COMPRESSIVE STRESS FROM OXIDE WEDGES IN TIN GRAIN BOUNDARIES
Examination problems with solutions

CONVENTIONS AND PREMISES

Tensile stress and extension are positive. The axes x and y lie in the plane of the film, and z is the depth below its free surface. Upright grain boundaries stand a distance d apart. The width w is the width of tin consumed at one boundary, counted over both of its sides; it is not the width of the oxide. The film stress is the lateral stress in the tin, averaged over the film thickness where it varies with depth.

P1. Humid air supplies oxygen to the boundary, and the consumed tin stays there as oxide.
P2. The volume change on oxidation goes wholly into the width of the oxide layer.
P3. The base is fixed: it holds the centres of neighbouring grains at the distance d.
P4. The surface is free and σz = 0 in the tin. The faces of a grain transmit normal load but no shear.
P5. The tin is isotropic and linearly elastic, its strains are small, and it is free of stress before oxidation.
P6. The oxide is rigid. Problem 4 replaces this premise by a finite stiffness.

PROBLEM 1. From crystal volume to oxide width

The Pilling–Bedworth ratio R is the volume of oxide divided by the volume of the metal consumed to form it.

(a) Express R through the lattice constants a and c of a tetragonal oxide whose cell holds Z tin atoms, and the volume Ωₘ per atom in metallic tin.
(b) A tin layer of width w, height H and length L is oxidised under P1 and P2. Find the width of the oxide and the widening.
(c) Compare this widening with the one that would follow if the layer grew by the same factor in all three directions.

Solution

(a) By P1 the number of tin atoms is the same before and after oxidation. The ratio of volumes is therefore the ratio of volumes per tin atom. The tetragonal cell has the volume a²c and holds Z tin atoms, so the oxide occupies

Ωₒ = a²c/Z

per tin atom, and

R = Ωₒ/Ωₘ = a²c/(Z Ωₘ).

The division by Z matters: the volume of a whole cell belongs to Z atoms, whereas Ωₘ belongs to one.

(b) The tin layer has the volume wHL, and the oxide has the volume RwHL. By P2 the height H and the length L do not change. The oxide width is then

RwHL/(HL) = Rw,

and the widening is

Rw − w = (R − 1)w.

For R > 1 the oxide needs more room than the lost tin leaves behind.

(c) With equal growth in three directions, each length is multiplied by r = R^(1/3), and the widening is (r − 1)w. The ratio of the two widenings is

(R − 1)/(r − 1) = (r³ − 1)/(r − 1) = r² + r + 1.

For R > 1 we have r > 1, so this ratio exceeds 3. Premise P2 thus gives more than three times the widening of equal growth.

Result: the oxide has the width Rw, and each boundary widens by (R − 1)w.

PROBLEM 2. Strain of the tin between two boundaries

(a) Find the lateral strain ε of the remaining tin under P3 and P6.
(b) Expand ε in q = w/d to second order.
(c) By what fraction does the first-order form fall short of the full one in magnitude?

Solution

(a) One period of the film contains one grain and one boundary layer. Half of the width w is missing at each side of the grain if both sides are consumed equally, so the unstressed width of the remaining tin is

d − w.

The period stays d by P3. The rigid oxide takes Rw of it, which leaves the tin the width

d − Rw.

This requires Rw < d. The strain is the change of width divided by the unstressed width:

ε = [(d − Rw) − (d − w)]/(d − w) = −(R − 1)w/(d − w).

For R > 1 the strain is negative, and the tin is compressed.

(b) With w = qd the strain becomes

ε = −(R − 1) q/(1 − q).

The geometric series 1/(1 − q) = 1 + q + q² + … holds for 0 < q < 1, and gives

ε = −(R − 1)(q + q² + …).

To first order,

ε ≈ −(R − 1)w/d.

(c) The first-order form divided by the full form is 1 − q. The first-order form therefore falls short in magnitude by the fraction q = w/d of the full value. The condition for its use is w ≪ d.

Result: ε ≈ −(R − 1)w/d for w ≪ d.

PROBLEM 3. The modulus that belongs to the boundary pattern

Let E be Young's modulus and ν Poisson's ratio of the tin. With σz = 0, Hooke's law reads

εx = (σx − νσy)/E,
εy = (σy − νσx)/E.

(a) All boundaries are parallel and normal to x, so that εx = ε and εy = 0. Find M in σx = Mε.
(b) Two perpendicular families of boundaries have the same w and d and form a square grid, so that εx = εy = ε. Find M.
(c) In the grid, the oxide walls meet at crossings. Find the excess area of oxide, seen from above, that does not fit between the compressed grains, and its order in w/d.

Solution

(a) The condition εy = 0 gives σy = νσx. Inserting this in the first equation,

ε = σx(1 − ν²)/E,

so that

M = E/(1 − ν²) for parallel boundaries.

(b) Equal strains give equal stresses σx = σy = σ. Then

ε = σ(1 − ν)/E,

so that

M = E/(1 − ν) for the square grid.

The grid value is larger by the factor (1 − ν²)/(1 − ν) = 1 + ν. The second family of walls squeezes the tin along y, and Poisson's effect adds to the stress along x.

(c) A square cell of area d² contains a grain whose unstressed area after oxidation is (d − w)². The area of consumed tin is

d² − (d − w)² = 2dw − w².

With unchanged height, its oxide needs the area

R(2dw − w²).

The compressed grain has the area (d − Rw)², so the room available to the oxide is

d² − (d − Rw)² = 2Rdw − R²w².

The excess is the difference:

R(2dw − w²) − (2Rdw − R²w²) = R(R − 1)w².

Divided by the cell area d², the excess is R(R − 1)(w/d)². It is of second order, whereas the strain of Problem 2 is of first order. In the grid, the excess oxide is taken to leave through the free surface at the crossings; this relaxes P2 at second order and leaves the first-order strain as it is.

Result: M = E/(1 − ν²) for parallel boundaries and M = E/(1 − ν) for a square grid.

PROBLEM 4. The stress formula and the role of the rigid oxide

(a) Combine Problems 2 and 3 into the film stress for boundary layers of uniform width.
(b) For parallel boundaries, replace the rigid oxide by an elastic one with the lateral modulus Mₒ, defined like M in Problem 3(a). Find the stress σ.
(c) Expand this stress to second order in q = w/d. What does the rigidity of the oxide contribute?

Solution

(a) Multiplying the strain by the modulus gives

σ = −M(R − 1)w/(d − w),

and for w ≪ d

σ ≈ −M(R − 1)w/d.

The minus sign states compression for R > 1.

(b) Tin and oxide lie in series along x, and equilibrium makes σ the same in both. The unstressed widths are d − w and Rw. Under the stress σ each width is multiplied by one plus its strain, and the sum must equal the fixed period:

(d − w)(1 + σ/M) + Rw(1 + σ/Mₒ) = d.

The terms without σ add up to d + (R − 1)w. Hence

σ[(d − w)/M + Rw/Mₒ] = −(R − 1)w,

σ = −(R − 1)w/[(d − w)/M + Rw/Mₒ].

For Mₒ → ∞ the second term in the bracket vanishes, and part (a) returns.

(c) Dividing numerator and denominator by d and multiplying both by M,

σ = −M(R − 1) q/[1 − q + qRM/Mₒ].

Expanding the denominator for small q at a fixed ratio M/Mₒ,

σ = −M(R − 1)[q + q²(1 − RM/Mₒ) + …].

The stiffness of the oxide is absent from the first-order term. It enters at second order, where it lowers the magnitude of the stress compared with the rigid case. The reason is visible in the bracket of part (b): the oxide fills a share Rw/d of the period, so its compliance counts with that small weight.

How does the stiffness of the oxide change the stress as the boundary layers widen? The plot shows −σ/[M(R − 1)] against q = w/d for parallel boundaries, with RM/Mₒ held at 0 (rigid oxide), 1 and 4. All curves leave the origin with the same slope; the rigid oxide then rises above the first-order line, the oxide with RM/Mₒ = 4 falls below it, and for RM/Mₒ = 1 the first-order form is exact.

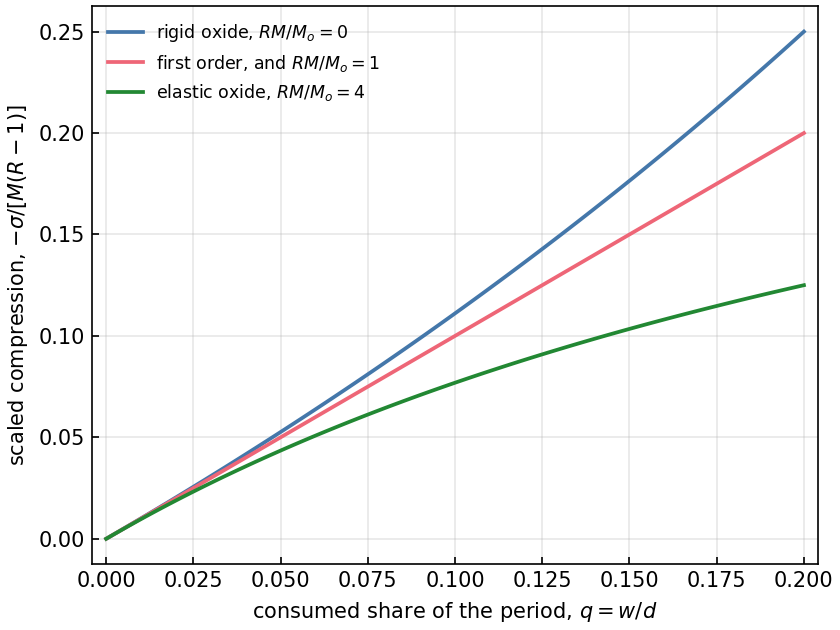

Result: σ ≈ −M(R − 1)w/d. For parallel boundaries this leading term is the same for a rigid oxide and for an elastic one with fixed M/Mₒ.

PROBLEM 5. From a uniform layer to a wedge

The oxide is now a wedge. At depth z the width of consumed tin is

w(z) = w₀(1 − z/b) for 0 ≤ z ≤ b,

and zero below b. The film thickness is H, with b ≤ H and w₀ ≪ d. Premises P2 to P6 hold in every thin layer at constant z, and neighbouring layers transmit no shear to each other.

(a) Find the stress at depth z and its largest magnitude.
(b) Find the lateral force N per unit length of film edge, and the depth at which it acts.
(c) Find the film stress ⟨σ⟩ and state which width belongs in the formula of Problem 4.
(d) Find the relative correction to ⟨σ⟩ from the next order in w₀/d, for parallel boundaries or for a grid with the strain of Problem 2.

Solution

(a) Each layer has its own width w(z) and the common period d. Problem 4 gives

σ(z) = −M(R − 1)(w₀/d)(1 − z/b) for 0 ≤ z ≤ b,

and σ = 0 below the tip. The largest magnitude lies at the surface:

σ(0) = −M(R − 1)w₀/d.

(b) The force per unit length of edge is the integral of the stress over depth. Since the integral of 1 − z/b from 0 to b is b/2,

N = −M(R − 1)w₀b/(2d).

Its depth of action is the mean of z weighted with the stress. The integral of z(1 − z/b) from 0 to b is b²/2 − b²/3 = b²/6, and therefore

depth of action = (b²/6)/(b/2) = b/3.

(c) Dividing N by the thickness,

⟨σ⟩ = N/H = −M(R − 1)w₀b/(2dH).

The mean consumed width over the film thickness is

⟨w⟩ = w₀b/(2H),

so that

⟨σ⟩ = −M(R − 1)⟨w⟩/d.

The width in the stress formula is thus the depth average. For a wedge that reaches the base, b = H and ⟨w⟩ = w₀/2. Inserting the mouth width w₀ instead would double the film stress in that case.

(d) By Problem 2 the next order adds (w/d)² to w/d. The depth integral of (1 − z/b)² is b/3, compared with b/2 for the first-order term. The relative correction is

(w₀/d)(b/3)/(b/2) = 2w₀/(3d).

The magnitude of the film stress grows by this fraction.

Result: ⟨σ⟩ = −M(R − 1)⟨w⟩/d with ⟨w⟩ = w₀b/(2H).

PROBLEM 6. Tin with SnO at the boundaries

A model tin film of thickness H = 4000 nm has a square grid of boundaries with d = 2000 nm. Humid oxidation has formed wedges of SnO with w₀ = 2 nm and b = 2000 nm.

Lattice constants of SnO, litharge structure: a = 3.801 Å and c = 4.835 Å (compiled values, "Electronic properties of the Sn1−xPbxO alloy", 2020).
Lattice constants of SnO₂, rutile structure: a = 4.73735 Å and c = 3.1864 Å (compiled values, Hiroi 2015).
Both cells hold Z = 2 tin atoms.

Assumed parameters of the model tin: Ωₘ = 27 Å³ per atom, E = 50 GPa and ν = 0.35.

(a) Find R for SnO and for SnO₂.
(b) Find the film stress and the surface stress with SnO.
(c) Compare SnO with SnO₂, first for equal widths of consumed tin, then for equal numbers of oxygen atoms taken up.
(d) Which mean width ⟨w⟩ of tin converted to SnO brings the film stress to −10 MPa?
(e) How does an error in the assumed Ωₘ pass into the film stress?

Solution

(a) Problem 1 gives the oxide volumes per tin atom:

SnO: Ωₒ = a²c/2 = 34.93 Å³,
SnO₂: Ωₒ = a²c/2 = 35.76 Å³.

Division by the assumed Ωₘ yields

SnO: R = 1.294,
SnO₂: R = 1.324.

Both ratios exceed 1, so both oxides compress the model tin.

(b) The square grid calls for

M = E/(1 − ν) = 76.9 GPa.

The mean consumed width is

⟨w⟩ = w₀b/(2H) = 0.500 nm.

The film stress follows from Problem 5:

⟨σ⟩ = −M(R − 1)⟨w⟩/d = −5.65 MPa.

At the surface the width w₀ replaces ⟨w⟩:

σ(0) = −M(R − 1)w₀/d = −22.6 MPa.

The next order raises the magnitude of the film stress by 2w₀/(3d), which is 0.067 percent. The condition w₀ ≪ d is met.

(c) For equal widths of consumed tin, M, ⟨w⟩ and d are common to both oxides. With SnO₂ the film stress would be

⟨σ⟩ = −6.24 MPa,

and the ratio of the stresses, SnO to SnO₂, is

(R[SnO] − 1)/(R[SnO₂] − 1) = 0.905.

At equal tin consumption SnO gives the smaller compression.

For equal oxygen uptake the widths differ. A consumed layer of width w contains w/Ωₘ tin atoms per unit area of boundary. With n oxygen atoms per tin atom, it takes up nw/Ωₘ oxygen atoms per unit area. Here n = 1 for SnO and n = 2 for SnO₂. The same oxygen therefore converts twice the width of tin when it forms SnO. The stress is proportional to (R − 1)/n, and the ratio, SnO to SnO₂, becomes

2(R[SnO] − 1)/(R[SnO₂] − 1) = 1.81.

At equal oxygen uptake SnO gives the larger compression. The order of the two oxides thus depends on which quantity is held equal.

(d) Solving the stress formula for the mean width,

⟨w⟩ = −⟨σ⟩d/[M(R − 1)] = 0.886 nm.

With the same b and H, the mouth width is

w₀ = 2H⟨w⟩/b = 3.54 nm.

(e) The film stress is proportional to R − 1 = Ωₒ/Ωₘ − 1. Its logarithmic derivative with respect to Ωₘ is

Ωₘ · d ln(R − 1)/dΩₘ = −R/(R − 1) = −4.41 for SnO.

To first order, a relative error in Ωₘ thus enters the stress multiplied by this factor. The sign means that a larger atomic volume of the tin lowers the compression. The factor is larger than 1 in magnitude because R − 1 is smaller than R.

Final result: under the stated premises, the model tin film with SnO wedges carries the compressive film stress

⟨σ⟩ = −M(R − 1)⟨w⟩/d = −5.65 MPa.